**Student:** The growth law for dopant glass,

$$X^2+\frac{2D}{k}X=\frac{2DC_0}{N}\,t,$$

sets the dopant-oxide flux through the glass equal to the reaction rate at the silicon. But the glass is thickening. What fills the new part with dissolved oxide?

**Lecturer:** Nothing does, and that is the quasi-steady assumption. Take P₂O₅:

$$2\,\mathrm{P_2O_5}+5\,\mathrm{Si}\to5\,\mathrm{SiO_2}+4\,\mathrm{P}.$$

So $N$, the number of P₂O₅ molecules consumed per volume of new SiO₂, is $2/5$ of the SiO₂ number density. Let $x$ run from the outer surface, where $C=C_0$, to the silicon at $x=X$. Growth starts at $X=0$ and obeys $N\,dX/dt=kC(X)$. Without storage, $D[C_0-C(X)]/X=kC(X)$, and integrating the growth rate gives your law.

**Student:** Then put the storage back.

**Lecturer:** Keep $D$, $k$, $C_0$ and $N$ constant, and let dissolved oxide add no volume. The glass obeys $\partial_tC=D\,\partial_x^2C$. At the moving interface, the arriving flux feeds the reaction and also fills new glass:

$$-D\,\partial_xC=kC+C\,\frac{dX}{dt}.$$

Set $z=kx/D$, $s=kX/D$, $u=C/C_0$, $\varepsilon=C_0/N$, and write $u_i=u(s,s)$ for the interface value. With $s$ as the clock,

$$\partial_z^2u=\varepsilon u_i\,\partial_su,\qquad u(0,s)=1,\qquad -\partial_zu\big|_{z=s}=u_i+\varepsilon u_i^2.$$

Expand $u=u_0+\varepsilon u_1$. The quasi-steady profile is $u_0=1-z/(1+s)$. At first order $\partial_z^2u_1=z/(1+s)^3$, and the boundary conditions give

$$u_1=\frac{z^3}{6(1+s)^3}-\frac{(s^3+3s^2+6s+6)\,z}{6(1+s)^4}.$$

At $z=s$ this yields

$$u_i=\frac{1}{1+s}\left[1-\frac{\varepsilon}{3}\left(1-\frac{1}{(1+s)^3}\right)\right].$$

The bracket is the correction to the growth rate at a given thickness. Integrating $dt=N\,dX/(kC_0u_i)$ to first order in $\varepsilon$,

$$X^2+\frac{2D}{k}X+\frac{C_0}{N}\,\frac{X^2}{3}\,\frac{kX+3D}{kX+D}=\frac{2DC_0}{N}\,t.$$

**Student:** I don't believe it for a reaction-limited film. There $s\ll1$, so the profile is nearly flat at $C_0$. Nothing changes at a fixed point, so nothing is stored.

**Lecturer:** Nothing at a fixed point, but each new slice must be filled to about $C_0$. That takes a flux $C_0\,dX/dt\approx\varepsilon kC_0$. Carrying it across the glass costs an extra concentration drop $\varepsilon kC_0X/D=\varepsilon sC_0$. The bracket agrees: for small $s$ it becomes $1-\varepsilon s$.

**Student:** And for a glass of 3 nm?

**Lecturer:** Use a model film with assumed values: $D/k=$ 100 nm, $C_0=$ 10²¹ cm⁻³ and an SiO₂ density of 2 × 10²² cm⁻³. Then $s=$ 0.0300 and $\varepsilon=$ 0.125. At this thickness, storage lowers the growth rate by 0.35 % and lengthens the time needed to reach it by 0.18 %.

The storage correction, as a decrease in growth rate and an increase in growth time relative to the quasi-steady law, is plotted against glass thickness, with $D/k=$ 100 nm and $\varepsilon=$ 0.125 held fixed. Both curves rise with thickness and level off towards $\varepsilon/3$, or 4.2 %, with the time lagging behind the rate. Your 3 nm glass, at the vertical line, lies far below that plateau.

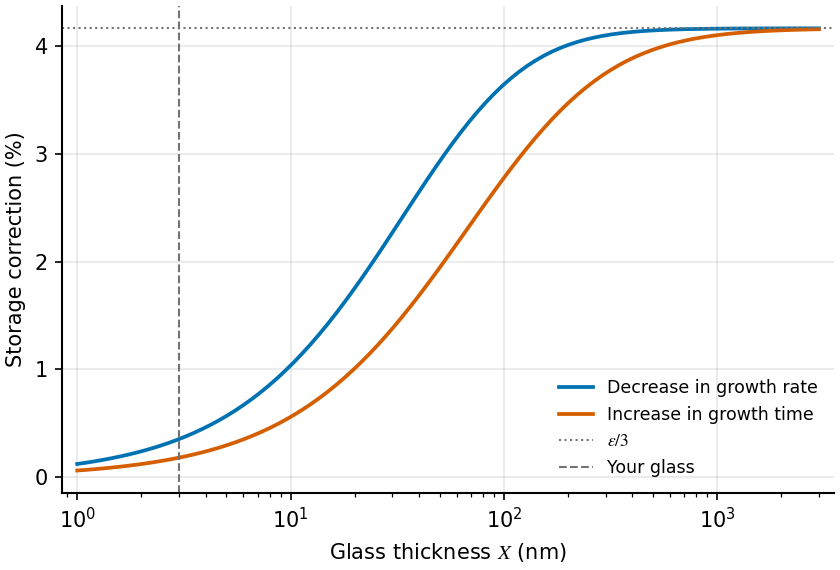

**Student:** So I could drop the $X^2$ term as well?

**Lecturer:** That term costs more: it adds a fraction $s/2$, here 1.5 %, to the linear-law time. For $s\ll1$ the storage term tends to $\varepsilon X^2$, so it is $\varepsilon$ times the parabolic term. If you neglect the parabolic term in this model film, neglect storage first.